Dear colleague,

The percolation concentration for collective vacancy-assisted diffusion of phosphorus in germanium rests on the assumption that a donor can sit anywhere in space. Here I put the donors on lattice sites instead. With the attraction radius equal to the third-neighbour distance, this reduces the proved lower bound on the concentration by 2.7\,\%, and it turns the threshold itself into a step function of the radius.

\paragraph{Where the continuum enters.}
Take an infinite crystal with a uniform mean donor concentration $C$. Each donor attracts vacancies within a sphere of radius $r$, common to all donors and independent of $C$, and the donors stay fixed while a vacancy moves. Two donors are linked when their spheres touch or overlap, that is, when they are at most $2r$ apart. A vacancy can follow a chain of links without leaving the attraction spheres. I define the onset of collective diffusion as the concentration at which an unbounded cluster of linked donors appears.

Now assume that the donors are independent points of a continuum, a Poisson process. The problem then has two lengths, $r$ and $C^{-1/3}$, so connectivity depends on the single number $\eta=4\pi r^3C/3$. I take its critical value for overlapping spheres, $\eta_c=0.342$, as given. The percolation concentration is
\begin{equation}
C_p=\frac{\eta_c}{4\pi r^3/3}.
\label{eq:cp}
\end{equation}

The branching bound needs no such input. Put a donor at $\mathbf y_0=0$ and count the chains of $n$ links that start there and visit no donor twice. In a Poisson process each further donor of the chain contributes an independent factor $C\,d^3y$, so the mean number of chains is
\begin{equation}
M_n=C^n\int\prod_{i=1}^{n}\Theta\bigl(2r-|\mathbf y_i-\mathbf y_{i-1}|\bigr)\,d^3y_i=(CV)^n,
\qquad V=\frac{4\pi}{3}(2r)^3,
\label{eq:chains}
\end{equation}
where $\Theta$ is the unit step and the integrals are done from the last donor backwards. A donor in an unbounded cluster starts chains of every length. By Markov's inequality, the probability that it starts at least one chain of $n$ links cannot exceed $M_n$. For $CV<1$ this mean tends to zero as $n$ grows, so with probability one there is no unbounded cluster below
\begin{equation}
C_b=\frac{1}{V}=\frac{C_p}{8\eta_c}.
\label{eq:cb}
\end{equation}

The assumption has entered three times. In Eq.~\eqref{eq:cp} it excluded a third length, the lattice spacing. In Eq.~\eqref{eq:chains} it made the number of places open to the next donor proportional to the volume $V$, and it let the donors already in the chain take up none of those places.

\paragraph{Donors on lattice sites.}
Replace the continuum by a rigid diamond lattice with cube edge $a$ and site density $N=8/a^3$. Each site holds a donor independently with probability $x=C/N$. The spheres and the linking rule stay as they were.

All sites are equivalent by symmetry, so each has the same number $z$ of other sites within $2r$; I take $r$ large enough that $z\ge2$. The first link of a chain has $z$ sites to choose from. Each later link has at most $z-1$, because the site just left cannot be used again. Any $n$ distinct sites are all occupied with probability $x^n$, and therefore
\begin{equation}
M_n\le z(z-1)^{n-1}x^n.
\end{equation}
The right side tends to zero for $(z-1)x<1$. By the same argument as before, there is no unbounded cluster below
\begin{equation}
C_L=\frac{N}{z-1}.
\label{eq:cl}
\end{equation}

To compare the two bounds, let $Z=NV$ be the number of sites that the continuum assigns to the volume $V$. Let $\Delta=z+1-Z$ be the excess of the actual count, centre included, over that number. Dividing Eq.~\eqref{eq:cl} by Eq.~\eqref{eq:cb} gives
\begin{equation}
\frac{C_L}{C_b}=\frac{Z}{z-1}=\frac{1}{1+\delta}=1-\delta+\frac{\delta^2}{1+\delta},
\qquad \delta=\frac{\Delta-2}{Z}.
\label{eq:corr}
\end{equation}
The first relative correction is thus $-\delta=2/Z-\Delta/Z$. The term $2/Z$ raises the bound, since the present donor and its predecessor each block one site. The term $-\Delta/Z$ arises because sites come in shells, and it can have either sign.

To see how $\delta$ depends on the radius, divide space into Wigner--Seitz cells, each of volume $1/N$. A cell wholly inside the sphere of radius $2r$ adds one to both $z+1$ and $Z$, so $\Delta$ comes from the cells cut by the surface. Their number grows as $r^2$, while $Z$ grows as $r^3$. Hence $\delta$ vanishes at least as fast as $a/r$ at large radius, and Eq.~\eqref{eq:cb} is recovered.

\paragraph{Counting the sites.}
The sites lie at $(a/4)(h,k,l)$, where the integers are either all even with $h+k+l$ divisible by 4, or all odd with $h+k+l-3$ divisible by 4. Label the shells by $s=h^2+k^2+l^2$. Reversing the sign of an even index changes the sum by a multiple of 4, so every permutation and sign choice of an even site is again a site. Reversing an odd index changes the sum by 2 modulo 4, so half the sign choices of an odd triple are sites. The first twelve shells follow:
\begin{center}
\begin{tabular}{l|cccccccccccc}
$s$ & 3 & 8 & 11 & 16 & 19 & 24 & 27 & 32 & 35 & 40 & 43 & 48\\
type & 111 & 220 & 311 & 400 & 331 & 422 & 333, 511 & 440 & 531 & 620 & 533 & 444\\
\hline
sites & 4 & 12 & 12 & 6 & 12 & 24 & 16 & 12 & 24 & 24 & 12 & 8
\end{tabular}
\end{center}
A site lies within $2r$ of the origin when $s\le m$, where
\begin{equation}
m=\left(\frac{8r}{a}\right)^2,\qquad Z=\frac{\pi}{6}\,m^{3/2}.
\end{equation}
The third shell has $s=11$, so in your setting $r=\sqrt{11}\,a/4$ and $m=44$. Adding the shells up to $s=43$ gives $z=158$, against $Z=152.8$.

\paragraph{The size of the correction.}
The excess is $\Delta=6.18$. The shell term lowers the bound by 4.04\,\% and the blocked sites raise it by 1.31\,\%, for a net first correction of $-2.74$\,\%. The remainder in Eq.~\eqref{eq:corr} is 0.073\,\%, and the full ratio is
\begin{equation}
\frac{C_L}{C_b}=0.973.
\end{equation}

This ratio and the site fractions $x$ are independent of $a$. For absolute concentrations I model germanium with an assumed cube edge $a=0.57$\,nm, which gives $r=0.473$\,nm. The concentrations below are those of this model, in units of $\mathrm{nm}^{-3}=10^{21}\,\mathrm{cm}^{-3}$.
\begin{center}
\begin{tabular}{lcc}
 & $C$ ($\mathrm{nm}^{-3}$) & $x$ (\%)\\
\hline
continuum threshold $C_p$ & 0.773 & 1.79\\
continuum bound $C_b$ & 0.283 & 0.654\\
lattice bound $C_L$ & 0.275 & 0.637
\end{tabular}
\end{center}
If phosphorus occupies fewer than 0.637\,\% of the sites, independently and uniformly, its attraction spheres form no unbounded cluster.

\paragraph{What follows for the threshold.}
On the lattice the set of linked pairs stays the same while $2r$ moves between two shells. Throughout $43\le m<48$, therefore, both $C_L$ and the lattice percolation threshold, which I call $C_c$, are constant, whereas $C_b$ and $C_p$ fall as $m^{-3/2}$. Across this interval $C_L/C_b$ rises from 0.940 to 1.109. It passes through one at $m=44.8$, and the correction at $m=44$ is smaller in magnitude than at either end.

The radius, expressed through $m=(8r/a)^2$, runs across several shells in the plot, which shows both bounds as site fractions, $C_L/N=1/(z-1)$ and $C_b/N=1/Z$. The continuum bound falls smoothly, while the lattice bound drops at each new shell and stays constant in between, so it lies now above and now below $C_b$. Your radius, marked at $m=44$, falls just short of a crossing, which is why the correction there is so small.

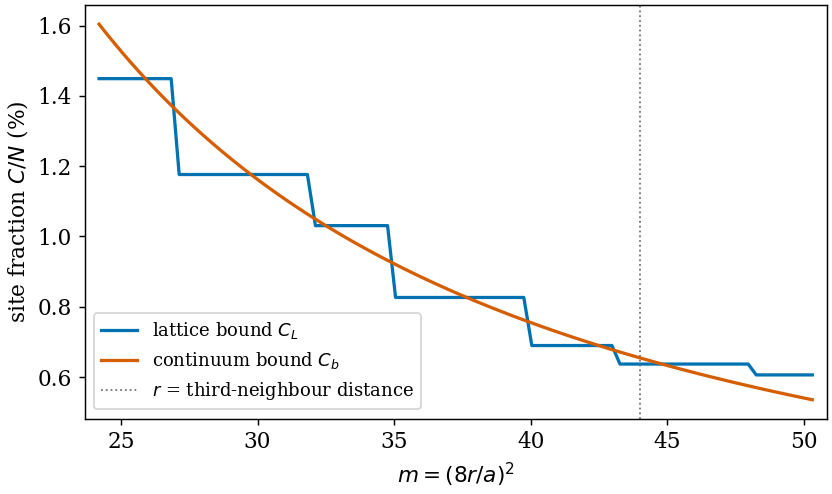

The ratio $C_p/C_c$ falls across the interval from $Qw$ to some value $w$, with $Q=(48/43)^{3/2}$. The larger of the two deviations $Qw-1$ and $1-w$ is least when they are equal, at $w=2/(Q+1)$. Whatever the value of $C_c$,
\begin{equation}
\sup_{43\le m<48}\left|\frac{C_p}{C_c}-1\right|\ \ge\ \frac{Q-1}{Q+1}=8.2\,\%.
\end{equation}
This inequality concerns the interval as a whole and leaves the deviation of the threshold at $m=44$ undetermined.

The step also limits what you can infer from a measured onset. Equation~\eqref{eq:cp} assigns one radius to each onset concentration. In the lattice model every radius from 0.467 to 0.494\,nm gives the same onset, so the onset cannot distinguish radii within this range, whose width is 5.6\,\% of the third-neighbour distance.